\section*{Flux signal-to-noise limit of an actively quenched SPAD}

An actively quenched single-photon avalanche diode (SPAD) is blind for a fixed time after each count. This hold-off caps the precision with which a photon flux can be inferred from the number of counts. For a trigger rate $n$, a dead time $d$ and an integration time $T$, the signal-to-noise ratio of the inferred rate is $\sqrt{nT/(1+nd)}$, and its upper bound is $\sqrt{T/d}$. The derivation follows one quantity, the time during which the detector is armed.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Triggers are events that start an avalanche if the diode is armed. They form a Poisson process of constant rate $n$.
\item Each counted trigger makes the diode blind for a fixed time $d$, measured from the trigger to the rearming. Triggers that fall into this time are lost and do not extend it.
\item The diode has no afterpulsing: once rearmed, it again sees the rate $n$, whatever happened before.
\item The diode is armed at $t=0$, and $N$ is the number of counts in $0<t<T$.
\end{enumerate}

The product $nd$ is called the load. Angle brackets denote the mean over many repetitions, and $\mathrm{sd}$ denotes the standard deviation. ``Long time'' means $T\to\infty$ at fixed $n$ and $d$.

\subsection*{Step 1: Counts and armed time}

Let $A(t)=1$ if the diode is armed just before $t$, and $A(t)=0$ if it is blind. The total armed time is
\begin{equation}
L=\int_0^T A(t)\,dt .
\end{equation}
The $N$ counts cause a blind time $Nd$, except that the last blind period may extend beyond $T$ by some amount $r$, with $0\le r\le d$. Therefore
\begin{equation}
L=T-Nd+r .
\label{eq:live}
\end{equation}

Now define the excess of the counts over the number expected from the armed time,
\begin{equation}
M=N-nL .
\label{eq:M}
\end{equation}
Its mean and variance follow from a division of the integration time into short slices $dt$. Given everything that happened before a slice, the count $dN$ in it is 1 with probability $nA\,dt$ and otherwise 0, to first order in $dt$. The slice contributes $dM=dN-nA\,dt$, so that
\begin{equation}
\langle dM\,|\,\text{past}\rangle=0,\qquad
\langle dM^2\,|\,\text{past}\rangle=nA\,dt .
\end{equation}
For two different slices, the earlier contribution is already part of the past of the later one. The later one has zero conditional mean, so the mean of their product vanishes. The variances of the slices therefore add:
\begin{equation}
\langle M\rangle=0,\qquad
\langle M^2\rangle=n\langle L\rangle=\langle N\rangle .
\label{eq:varM}
\end{equation}
The last equality is the mean of Eq.~(\ref{eq:M}).

The case $T\le d$ confirms this result by direct integration, because at most one count can then occur. Write $x=nT$ and let $u=nt$ be the scaled time of the first trigger. If $u<x$, then $M=1-u$, with probability density $e^{-u}$. If no trigger arrives, then $M=-x$, with probability $e^{-x}$. Hence
\begin{equation}
\langle M^2\rangle=\int_0^x(1-u)^2e^{-u}\,du+x^2e^{-x}=1-e^{-x},
\end{equation}
which is the probability of one count and thus $\langle N\rangle$.

\subsection*{Step 2: Mean and variance of the count}

Insert Eq.~(\ref{eq:live}) into $N=nL+M$ and collect the terms in $N$:
\begin{equation}
(1+nd)\,N=nT+nr+M .
\label{eq:N}
\end{equation}
The mean of this equation is
\begin{equation}
\langle N\rangle=\frac{nT+n\langle r\rangle}{1+nd}.
\end{equation}
Since $\langle r\rangle\le d$ stays bounded as $T$ grows, the long-time mean is
\begin{equation}
\langle N\rangle\simeq\frac{nT}{1+nd}.
\label{eq:mean}
\end{equation}
Here and below, $\simeq$ means that the ratio of the two sides tends to 1 at long time.

For the variance, note that $nT$ in Eq.~(\ref{eq:N}) is a constant, so
\begin{equation}
(1+nd)\,\mathrm{sd}(N)=\mathrm{sd}(M+nr).
\end{equation}
The triangle inequality for standard deviations gives
\begin{equation}
\left|\mathrm{sd}(M+nr)-\mathrm{sd}(M)\right|\le \mathrm{sd}(nr)\le \frac{nd}{2},
\end{equation}
where the last step holds because $r$ is confined to an interval of length $d$. The bound does not grow with $T$, while $\mathrm{sd}(M)=\sqrt{\langle N\rangle}$ grows as $\sqrt T$. At long time, therefore, $(1+nd)^2\,\mathrm{Var}(N)\simeq\langle N\rangle$, and with Eq.~(\ref{eq:mean})
\begin{equation}
\mathrm{Var}(N)\simeq\frac{nT}{(1+nd)^3}.
\label{eq:varN}
\end{equation}

The factors have separate origins. One factor $1/(1+nd)$ comes from the reduced mean count. The other two come from feedback: an excess of counts costs armed time, and this suppresses later counts.

\subsection*{Step 3: A check with the full count distribution}

The $k$-th count occurs after $k$ independent exponential waiting times and $k-1$ dead times. It falls before $T$ if the sum of the waiting times is below $T-(k-1)d$. For $(k-1)d<T$ this gives
\begin{equation}
P(N\ge k)=\frac{1}{(k-1)!}\int_0^{\,n[T-(k-1)d]}u^{k-1}e^{-u}\,du ,
\end{equation}
and for larger $k$ the probability is zero. The moments follow from
\begin{equation}
\langle N\rangle=\sum_{k\ge1}P(N\ge k),\qquad
\langle N^2\rangle=\sum_{k\ge1}(2k-1)\,P(N\ge k).
\end{equation}
Differences between two integration times remove the constant offset that the start and the end of the interval leave in the variance. For $nd=1/2$, the sums give a variance growth of 1.1852 between $nT=6$ and $nT=10$. Equation~(\ref{eq:varN}) gives 1.1852.

\subsection*{Step 4: From the count to the trigger rate}

Solving Eq.~(\ref{eq:mean}) for $n$, with the measured $N$ in place of its mean, gives the dead-time-corrected estimate
\begin{equation}
\hat n=\frac{N}{T-Nd}.
\label{eq:est}
\end{equation}
Its error is
\begin{equation}
\hat n-n=\frac{(1+nd)N-nT}{T-Nd}.
\end{equation}
By Eq.~(\ref{eq:N}) the numerator equals $M+nr$. The same equation turns the denominator into
\begin{equation}
T-Nd=\frac{T-Md-nd\,r}{1+nd}.
\end{equation}
Together these give
\begin{equation}
\hat n-n=\frac{(1+nd)(M+nr)}{T-Md-nd\,r}.
\label{eq:error}
\end{equation}

At long time this error simplifies. The standard deviation of $Md/T$ is $d\sqrt{\langle N\rangle}/T$, which falls as $1/\sqrt T$. By Chebyshev's inequality, $Md/T$ then tends to zero in probability. The term $nd\,r/T$ also tends to zero because $r\le d$. In the numerator, $nr$ is bounded while $\mathrm{sd}(M)$ grows as $\sqrt T$. The leading error is therefore
\begin{equation}
\hat n-n\simeq\frac{1+nd}{T}\,M ,
\end{equation}
in the sense that the difference of the two sides, multiplied by $\sqrt T$, tends to zero in probability. With $\langle M^2\rangle=\langle N\rangle$ and Eq.~(\ref{eq:mean}), the standard error is
\begin{equation}
\sigma_n=\frac{1+nd}{T}\sqrt{\frac{nT}{1+nd}}
=\sqrt{\frac{n(1+nd)}{T}} .
\label{eq:sigma}
\end{equation}

The standard error is defined by this leading term because the estimate itself can diverge or turn negative: for some rare counts, $T-Nd$ is zero or negative. The probability of such counts tends to zero at long time, since $(T-Nd)/T$ tends to $1/(1+nd)$ in probability.

\subsection*{Step 5: Signal-to-noise ratio and its bound}

Define the signal-to-noise ratio of the trigger rate as $\mathrm{SNR}_n=n/\sigma_n$. Equation~(\ref{eq:sigma}) gives
\begin{equation}
\mathrm{SNR}_n=\sqrt{\frac{nT}{1+nd}} .
\label{eq:snr}
\end{equation}
This is the square root of the mean number of counts. The inverse square separates two contributions:
\begin{equation}
\frac{1}{\mathrm{SNR}_n^2}=\frac{1}{nT}+\frac{d}{T}.
\end{equation}
The first term is the Poisson noise of a detector without dead time, and it falls as the light becomes stronger. The second does not depend on the light. Thus $\mathrm{SNR}_n$ rises steadily with $n$ towards
\begin{equation}
\mathrm{SNR}_{\max}=\sqrt{\frac{T}{d}} .
\label{eq:max}
\end{equation}
To reach a fraction $q<1$ of this bound, set $nd/(1+nd)=q^2$, which requires
\begin{equation}
n_q=\frac{1}{d}\,\frac{q^2}{1-q^2}.
\label{eq:nq}
\end{equation}

The ratio of the mean count to its own standard deviation is a different quantity. From Eqs.~(\ref{eq:mean}) and~(\ref{eq:varN}),
\begin{equation}
\frac{\langle N\rangle}{\mathrm{sd}(N)}\simeq\sqrt{nT(1+nd)} ,
\end{equation}
which grows without bound as $n$ increases. It does not measure the precision of the flux, because the count responds less and less to the light:
\begin{equation}
\frac{d\ln\langle N\rangle}{d\ln n}\simeq\frac{1}{1+nd}.
\end{equation}
The product of the last two expressions is again Eq.~(\ref{eq:snr}).

\subsection*{Step 6: The order of the limits}

Equation~(\ref{eq:max}) takes $T\to\infty$ first and lets $n$ grow afterwards. In the opposite order, with $T$ fixed and $n\to\infty$, every waiting time shrinks to zero. The count then locks to the smallest integer not below $T/d$ and carries no information about $n$.

A working point can be tested with Eq.~(\ref{eq:error}). The end term $nr$ is at most $nd$, and the standard deviation of $M$ is $\mathrm{SNR}_n$ at leading order. Two ratios must therefore be small:
\begin{equation}
\beta_1=\frac{nd}{\mathrm{SNR}_n},\qquad
\beta_2=\frac{d}{T}\left(\mathrm{SNR}_n+nd\right).
\label{eq:beta}
\end{equation}
The first bounds the end term in the numerator relative to the noise. The second adds the standard deviation of $Md/T$ to the largest value of $nd\,r/T$ in the denominator.

\subsection*{Step 7: Photon flux with dark triggers}

Let $\Phi$ be the rate of photons arriving at the active area, as a Poisson process. Each photon independently causes a trigger with probability $\eta$, and independent Poisson dark triggers occur at rate $n_0$. Random selection from a Poisson process and the sum of independent Poisson processes are again Poisson processes, so premise 1 holds with
\begin{equation}
n=\eta\Phi+n_0 .
\end{equation}
If $\eta$ and $n_0$ are known without error, the flux estimate is $\hat\Phi=(\hat n-n_0)/\eta$, with standard error $\sigma_n/\eta$. Since $\eta\Phi=n-n_0$,
\begin{equation}
\mathrm{SNR}_\Phi=\frac{\eta\Phi}{\sigma_n}
=\left(1-\frac{n_0}{n}\right)\sqrt{\frac{nT}{1+nd}} .
\label{eq:snrphi}
\end{equation}
At fixed $n_0$ both factors rise with $n$, and the first tends to 1. Dark triggers lower the curve but leave the bound $\sqrt{T/d}$ unchanged.

\subsection*{Numerical illustration}

Consider a model InGaAs/InP SPAD with a hold-off of $d=$ 10 $\mu$s and an integration time of $T=$ 1 s. The hold-off is taken as the whole dead time. The assumed model parameters are a photon flux $\Phi=$ 1 per $\mu$s, a trigger probability $\eta=$ 0.2 and a dark trigger rate $n_0=$ 0.01 per $\mu$s. The results below belong to this model.

\begin{enumerate}
\item The trigger rate is $n=$ 0.210 per $\mu$s, and the load is $nd=$ 2.10.
\item The mean count from Eq.~(\ref{eq:mean}) is 67742. Its standard deviation from Eq.~(\ref{eq:varN}) is 84.0, whereas a Poisson count of the same mean would have 260.
\item The trigger rate has $\mathrm{SNR}_n=$ 260. With the dark triggers subtracted, Eq.~(\ref{eq:snrphi}) gives $\mathrm{SNR}_\Phi=$ 248, a relative flux error of 0.403\,\%.
\item The bound is $\sqrt{T/d}=$ 316, so the flux measurement reaches 78.4\,\% of it.
\item The ratios of Eq.~(\ref{eq:beta}) are $\beta_1=$ 0.807\,\% and $\beta_2=$ 0.262\,\%, both below one percent.
\end{enumerate}

To bring $\mathrm{SNR}_n$ to a fraction $q=$ 0.9 of the bound, Eq.~(\ref{eq:nq}) requires a trigger rate of 0.426 per $\mu$s. Beyond the bound, more light does not help: at this hold-off, doubling $\mathrm{SNR}_{\max}$ takes four times the integration time.

The signal-to-noise ratio $\mathrm{SNR}_\Phi$ of Eq.~(\ref{eq:snrphi}) is plotted against the photon flux $\Phi$ for $d=$ 10 $\mu$s and for $d=0$, with $T=$ 1 s, $\eta=$ 0.2 and $n_0=$ 0.01 per $\mu$s held fixed. The two curves nearly coincide in weak light. In stronger light the curve without dead time keeps rising, while the one with dead time levels off just below the bound $\sqrt{T/d}$.

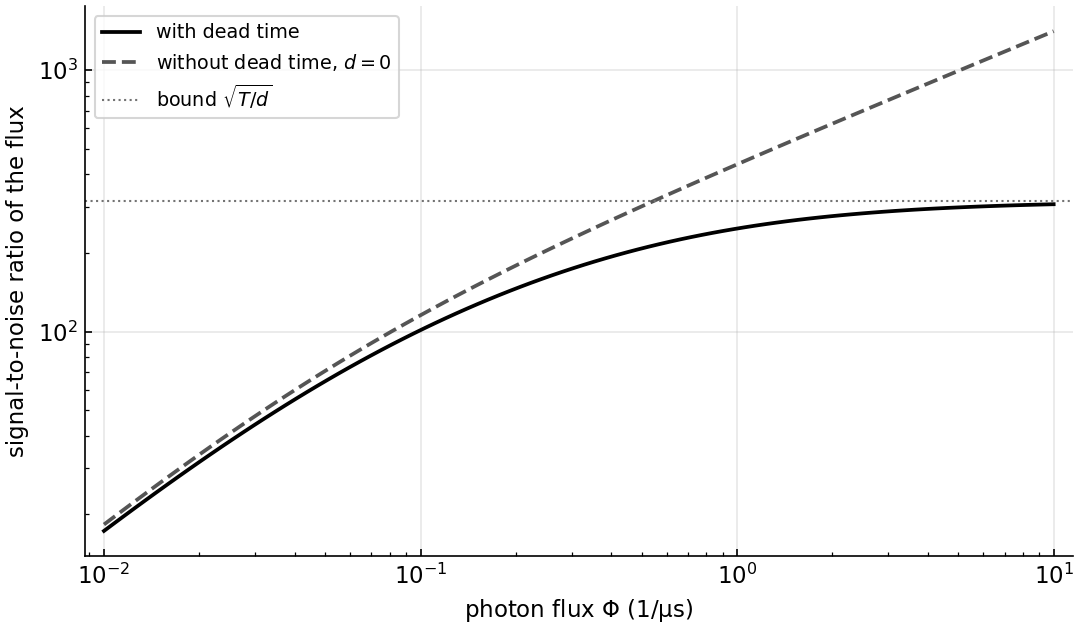

